Backside-gas cooling from free-molecular to continuum flow

A wafer that takes up heat from a plasma and passes it to a cooled chuck through a thin layer of gas settles at a temperature set by the heat load and by the thermal conductance of that layer. We derive the conductance from kinetic theory, first for a gas without collisions, then for a gas dominated by collisions, and then for the pressures in between.

1. Premises and conventions

The back face of the wafer is the plane z = 0, at temperature T_w. The surface of the chuck is the plane z = d, at temperature T_c. The energy flux q is counted positive along +z, from wafer to chuck, and the heat transfer coefficient h of the gap is defined by

q = h (T_w − T_c).   (1)

P1. The state is steady, the gas is uniform along the planes, and its velocity distribution f(z, v) is symmetric about the z direction. The whole net heat load on the wafer crosses the gap through the gas: the model has no solid contact, no radiation across the gap and no lateral conduction. The load per unit area therefore equals q.

P2. The gas is classical, ideal and monatomic. An atom has mass m and carries the energy mv²/2. The integral of f over velocity is the number density.

P3. Each wall returns every atom that strikes it. The returned atoms form a half-Maxwellian stream, that is, the half of a Maxwellian at rest whose velocities point away from the wall. The temperature of this stream is fixed by

ε_out − ε_in = α (ε_wall − ε_in).   (2)

Here ε_in and ε_out are the mean energies per arriving and per departing atom, and ε_wall is the mean energy per atom that a stream at the wall temperature would carry. The accommodation coefficient α, with 0 < α ≤ 1, is the same constant on wafer and chuck.

P4. Collisions between atoms are described by the relaxation-time (Bhatnagar–Gross–Krook) equation

v_z ∂f/∂z = −(f − f₀)/τ,   (3)

where f₀ is the Maxwellian with the same local density, mean velocity and energy as f. The relaxation time τ does not depend on velocity, and at fixed temperature it is inversely proportional to the density, as befits binary collisions.

P5. The difference T_w − T_c is small compared with T_c, and q is calculated to first order in it. Coefficients that multiply a first-order quantity are evaluated at the reference temperature T = T_c.

A sixth premise, needed for intermediate pressures, is stated in Section 7.

2. Moment equations

Define four moments of the distribution, each integrated over all velocities:

Φ = ∫ v_z f d³v,
p = ∫ m v_z² f d³v,
q = ∫ (mv²/2) v_z f d³v,
M = ∫ (mv²/2) v_z² f d³v.   (4)

Φ is the net flux of atoms. The momentum flux p is the normal force per unit area, and it is what we mean by the backside pressure: the pressure in the gap itself. M is an auxiliary moment that governs the energy flux.

Multiply (3) in turn by 1, mv_z and mv²/2, and integrate over velocity. The right side vanishes each time, because f and f₀ have the same density, momentum and energy. Hence

dΦ/dz = 0,   dp/dz = 0,   dq/dz = 0.   (5)

By P3 the flux Φ is zero at the walls, so it is zero throughout. Together with the symmetry in P1, this means that the gas has no mean velocity. Then f₀ is isotropic and q is a pure heat flux.

Next multiply (3) by (mv²/2)v_z and integrate. The term in f₀ is odd in v_z and drops out, which leaves

dM/dz = −q/τ.   (6)

3. What a half-Maxwellian stream carries

Consider a stream of temperature T_s, with the distribution

f = n (2πσ²)^(−3/2) exp(−v²/2σ²) for v_z > 0,   σ² = k_B T_s/m.

The parameter n is the density of the complete Maxwellian, so the stream itself has density n/2. The distribution factorises in the three velocity components. The two components parallel to the walls give the mean value ⟨v_x² + v_y²⟩ = 2σ², and the normal component gives the integrals

I_j = (2πσ²)^(−1/2) ∫₀^∞ u^j exp(−u²/2σ²) du.

Direct integration gives I₀ = 1/2 and I₁ = σ/√(2π). Integration by parts gives the recurrence I_(j+2) = (j + 1)σ² I_j, so that

I₂ = σ²/2,   I₃ = 2σ³/√(2π),   I₄ = 3σ⁴/2.

The stream's flux of atoms, Γ, and its contributions to p, q and M follow:

Γ = n I₁ = n √(k_B T_s/2πm),   (7)

p_s = m n I₂ = n k_B T_s/2 = Γ √(π m k_B T_s/2),   (8)

q_s = (mn/2)(I₃ + 2σ² I₁) = 2k_B T_s Γ,   (9)

M_s = (mn/2)(I₄ + 2σ² I₂) = (5k_B T_s/2m) p_s.   (10)

By (9), the mean energy per atom crossing a plane is 2k_B T_s. It exceeds the mean 3k_B T_s/2 of the atoms in a volume because the flux weights each atom by v_z. This weighting raises the mean energy of the normal motion from k_B T_s/2 to mI₃/2I₁ = k_B T_s, while the parallel motion still contributes k_B T_s. For a stream moving toward −z, the fluxes of atoms and energy change sign, and p_s and M_s do not.

4. Two opposing streams and the wall conditions

Let the gas at some height consist of a stream with parameters n₊ and T₊ moving toward the chuck, and a stream with parameters n₋ and T₋ moving toward the wafer. Since Φ = 0, the two carry the same flux Γ. Introduce the mean and the difference of their temperatures,

θ = (T₊ + T₋)/2,   δ = T₊ − T₋.

Subtracting the energy fluxes (9) gives

q = 2k_B Γ δ.   (11)

Adding the momentum fluxes (8) gives

p = Γ √(π m k_B/2) (√T₊ + √T₋) = Γ √(2π m k_B T*),   (12)

where T* = (√T₊ + √T₋)²/4 = [θ + √(T₊T₋)]/2.

By (8), the streams contribute to p in the ratio √T₊ : √T₋. Adding their moments (10) with these weights gives

M = (5k_B p/2m) Θ,   (13)

where Θ = (T₊^(3/2) + T₋^(3/2))/(√T₊ + √T₋) = 2θ − √(T₊T₋).

The gas temperature T_g, defined through the energy per atom in a volume, is (n₊T₊ + n₋T₋)/(n₊ + n₋). By (7), at equal Γ each n is proportional to the inverse square root of its stream temperature, so T_g = √(T₊T₋). Now

√(T₊T₋) = √(θ² − δ²/4) = θ − δ²/(8θ) + …,

and therefore T*, Θ and T_g all equal θ to first order in δ.

In the wall condition (2), each mean energy is 2k_B times a temperature, by (9). At the wafer the − stream arrives and the + stream departs; at the chuck the roles are reversed. Thus

T₊ − T₋ = α (T_w − T₋) at z = 0,
T₋ − T₊ = α (T_c − T₊) at z = d.

Substitute T₊ = θ + δ/2 and T₋ = θ − δ/2. The first condition becomes δ = α(T_w − θ + δ/2), and the second becomes δ = α(θ + δ/2 − T_c). Solving for the temperature differences gives

T_w − θ(0) = [(2 − α)/2α] δ(0),
θ(d) − T_c = [(2 − α)/2α] δ(d).   (14)

5. The free-molecular limit

When τ → ∞, equation (3) says that f does not depend on z. Every atom with v_z > 0 then comes straight from the wafer, and every atom with v_z < 0 comes straight from the chuck. By P3 the gas consists of two half-Maxwellian streams, so Section 4 applies with no further assumption, and θ and δ are the same at all heights.

Adding the two relations (14) eliminates θ and gives

δ = [α/(2 − α)] (T_w − T_c).

This δ is of first order, so in (11) we may take Γ at its reference value. By (12) that value is

Γ₀ = p/√(2π m k_B T).

Define h₀ = 2k_B Γ₀. Then (11) and (1) give the free-molecular coefficient

h_fm = [α/(2 − α)] h₀ = [α/(2 − α)] · 2k_B p/√(2π m k_B T).   (15)

The quantity h₀ is its value for full accommodation, α = 1. The coefficient h_fm is proportional to the pressure and to m^(−1/2). It does not depend on the gap width, since at a given pressure neither the flux of atoms nor the energy that each transfers depends on d.

6. The continuum limit

Let the distance that an atom travels in the time τ be small compared with d. To lowest order in the ratio of these lengths, (3) gives f = f₀, a Maxwellian at the local gas temperature T_g(z). This is the case T₊ = T₋ = T_g of (13), so M = (5k_B p/2m) T_g. The pressure is uniform by (5), and inserting M into (6) gives the leading term of the heat flux:

q = −κ dT_g/dz,   κ = 5k_B p τ/(2m).   (16)

This is Fourier's law, with thermal conductivity κ. At fixed temperature p is proportional to the density and τ is inversely proportional to it, so κ does not depend on pressure. We may therefore specify the collisions by κ and recover τ from (16).

At the same lowest order, the arriving and departing atoms at a wall belong to one Maxwellian, so ε_out = ε_in. Since α > 0, condition (2) then requires ε_in = ε_wall: the gas next to each wall has the temperature of that wall. By P5 the conductivity is constant across the gap, and integrating (16) gives q = κ(T_w − T_c)/d. The continuum coefficient is

h_cont = κ/d.   (17)

7. Intermediate pressures

Equations (5) and (6) contain M as an unknown, and a relation between M and the other moments is needed to close them. The distribution has the two-stream form in the free-molecular limit. It also has that form at lowest order in the continuum limit, where the two halves coincide. We adopt this form at all pressures.

P6. At every height, f consists of two half-Maxwellian streams. The four functions n₊(z), n₋(z), T₊(z) and T₋(z) are required to satisfy the four moment equations (5) and (6) and the wall conditions, in place of equation (3) itself.

For T_w = T_c these equations are solved by the equilibrium state δ = 0, θ = T. Hence δ and θ − T are first-order quantities. The pressure is uniform, so by (12) Γ differs from Γ₀ by a first-order amount. Equation (11) then reads, to first order,

δ = q/h₀.   (18)

Since q is uniform, so is δ.

In (13) we may replace Θ by θ. In (6) we may give τ its reference value, because q is already of first order. The result is

(5k_B p/2m) dθ/dz = −q/τ,   or   dθ/dz = −q/κ,

with the same κ as in (16). The gas temperature is thus linear in z, and its drop across the gas is

θ(0) − θ(d) = q d/κ.   (19)

Inserting (18) into (14) and using (15) gives the temperature jumps at the two walls:

T_w − θ(0) = θ(d) − T_c = [(2 − α)/2α] q/h₀ = q/(2h_fm).   (20)

The total difference T_w − T_c is the sum of the jump at the wafer, the drop (19) and the jump at the chuck:

T_w − T_c = q/(2h_fm) + q d/κ + q/(2h_fm).

Comparison with (1) gives the conductance of the gap and the temperature of the wafer's back face:

1/h = 1/h_fm + d/κ,   (21)

T_w = T_c + q/h = T_c + q/h_fm + q d/κ.   (22)

The gap acts as three thermal resistances in series: 1/(2h_fm) at each wall and d/κ in the gas. As p → 0 the wall terms dominate and h/h_fm → 1, which reproduces (15). As p → ∞ they vanish and h → κ/d, which reproduces (17). Those two limits rest on P1 to P5. Equation (21) is the interpolation between them that follows when P6 is added.

8. Consequences for wafer temperature and uniformity

Both terms of (21) are positive, so h is smaller than either h_fm or κ/d. The result can be written as

h = κ/(d + 2g),   g = κ/(2h_fm).   (23)

Each wall adds the resistance of a gas layer of thickness g, called the jump distance.

To relate g to the collisions, define the mean speed v̄ = √(8k_B T/πm), the relaxation length ℓ = v̄τ and the Knudsen number Kn = ℓ/d. In these terms h₀ = p v̄/(2T). Substituting k_B/m = π v̄²/(8T) into (16) gives κ = (5π/16) p v̄ ℓ/T = (5π/8) h₀ ℓ. Hence

g = (5π/16) [(2 − α)/α] ℓ,

h = (κ/d)/{1 + (5π/8) [(2 − α)/α] Kn}.   (24)

The wall and gas resistances are equal when d = 2g, that is, when h_fm = κ/d. By (15) this happens at the crossover pressure

p_× = [(2 − α)/α] (κ/d) √(π m T/2k_B),   (25)

and in terms of it

h = (κ/d) p/(p + p_×).   (26)

A narrower gap or a smaller α moves the crossover to a higher pressure.

Let x = hd/κ = p/(p + p_×) be the fraction of T_w − T_c that falls across the gas. The two jumps share the remaining fraction 1 − x. Logarithmic differentiation of (21), with (15), gives

∂ln h/∂ln p = 1 − x,
∂ln h/∂ln d = −x,
∂ln h/∂ln α = 2(1 − x)/(2 − α).   (27)

Well below p_×, where x is small, h is controlled by pressure and accommodation. Well above p_×, it is controlled by the gap width.

Now compare two regions of a wafer that each satisfy P1 separately and have the same q, T_c and α. If the second region has the gap d′ and the pressure p′, equation (22) gives its excess temperature as

T_w′ − T_w = q (d′ − d)/κ + (q/h_fm)(p/p′ − 1),   (28)

with h_fm evaluated at p. The temperature difference caused by a variation of the gap is independent of the pressure, so raising the pressure does not reduce it. The difference caused by a given fractional variation of the pressure falls as 1/p.

Finally, (26) and (21) can be solved for the pressure, or for the accommodation coefficient, that gives a target coefficient h_t when the other parameters are held fixed:

p_t = p_× h_t/(κ/d − h_t),   (29)

α_t = 2/[1 + h₀(1/h_t − d/κ)].   (30)

Equation (29) requires h_t < κ/d. Equation (30) requires h₀(1/h_t − d/κ) ≥ 1, so that 0 < α_t ≤ 1.

9. Numerical illustration: argon as a comparison coolant

Take a chuck at T = 300 K, a gap d = 10 μm, a heat load q = 0.5 W/cm² and a backside pressure of 10 Torr, which is 1333 Pa. The coolant is a model gas with the atomic mass of argon, 39.95 amu, an assumed conductivity κ = 0.02 W/(m K) and an assumed accommodation coefficient α = 0.8. It is compared with a model gas that has the atomic mass of helium, 4.003 amu, an assumed conductivity of 0.15 W/(m K) and an assumed accommodation coefficient of 0.4. We call the two models argon and helium, and all the results below belong to the models.

For argon the flux of atoms on each wall is Γ₀ = 3.21 × 10²⁵ m⁻² s⁻¹, which gives h₀ = 886 W/(m² K). The accommodation factor α/(2 − α) is 0.667, so (15) gives h_fm = 591 W/(m² K). The continuum coefficient is κ/d = 2000 W/(m² K). Equations (21) and (22) then give

h = 456 W/(m² K),   T_w − T_c = 11.0 K.

This rise is less than 1/20 of T, consistent with P5. It consists of a jump of 4.23 K at each wall and a drop of 2.50 K across the gas. The same steps for helium give the following comparison.

Quantity | Argon | Helium
Knudsen number Kn | 1.15 | 2.73
Jump distance g (μm) | 16.9 | 107
Crossover pressure p_× (Torr) | 33.9 | 214
h_fm (W/(m² K)) | 591 | 700
κ/d (W/(m² K)) | 2000 | 15000
h (W/(m² K)) | 456 | 669
Fraction x across the gas | 0.228 | 0.0446
T_w − T_c (K) | 11.0 | 7.48

Both gases are below their crossover pressures, so the walls account for more than half of the resistance in each case. Helium's smaller mass favours its h_fm by a factor of 3.16, while the assumed accommodation favours argon by a factor of 2.67. The ratio of the free-molecular coefficients, helium to argon, is therefore 1.18. The ratio of the full coefficients is 1.47, which is closer to this value than to the conductivity ratio of 7.5.

By (29), argon matches the coefficient that helium has at 10 Torr when its own pressure is raised to 17.0 Torr. By (30), the two gases cool equally at 10 Torr if helium's accommodation coefficient is lowered to 0.288, and below that value argon gives the cooler wafer.

The plot below shows h from (21) against the backside pressure, together with its limits h_fm and κ/d, at T = 300 K and d = 10 μm and with the assumed α = 0.8 for argon and α = 0.4 for helium. Each curve follows h_fm at low pressure and levels off toward κ/d at high pressure; the two limits intersect at the crossover pressure p_×, which is 33.9 Torr for argon and 214 Torr for helium. The ratio of the coefficients, helium to argon, therefore grows from 1.18 in the free-molecular limit toward 7.5 in the continuum limit.

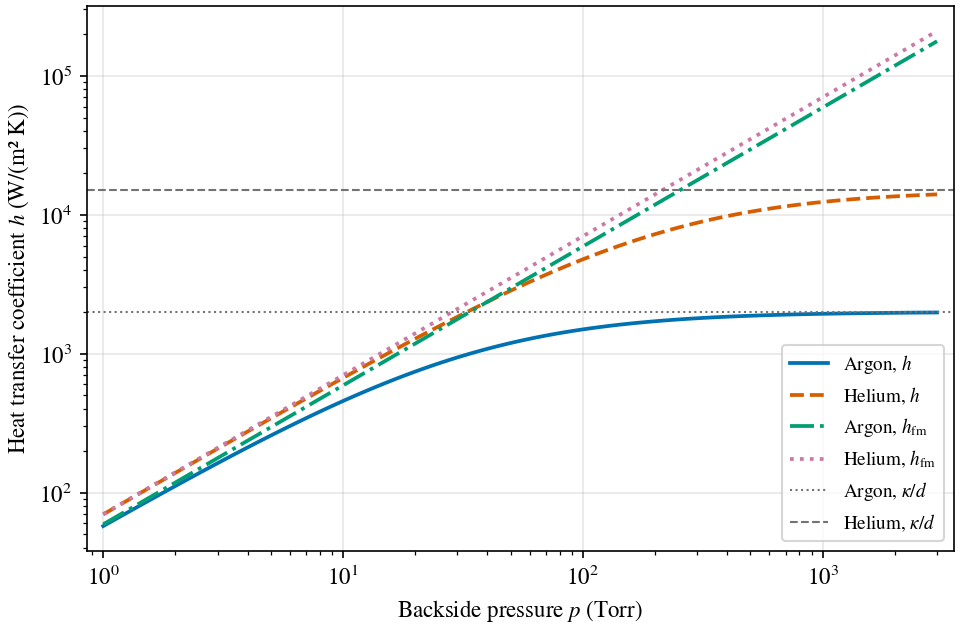

By (28), a region where the pressure has fallen to 9 Torr is warmer by 0.94 K with argon and by 0.79 K with helium. A region where the gap is wider by 2 μm is warmer by 0.50 K with argon and by 0.067 K with helium. The two model coolants thus differ in their response to a pressure variation by the factor 1.18, and in their response to a gap variation by the full ratio of their conductivities, 7.5.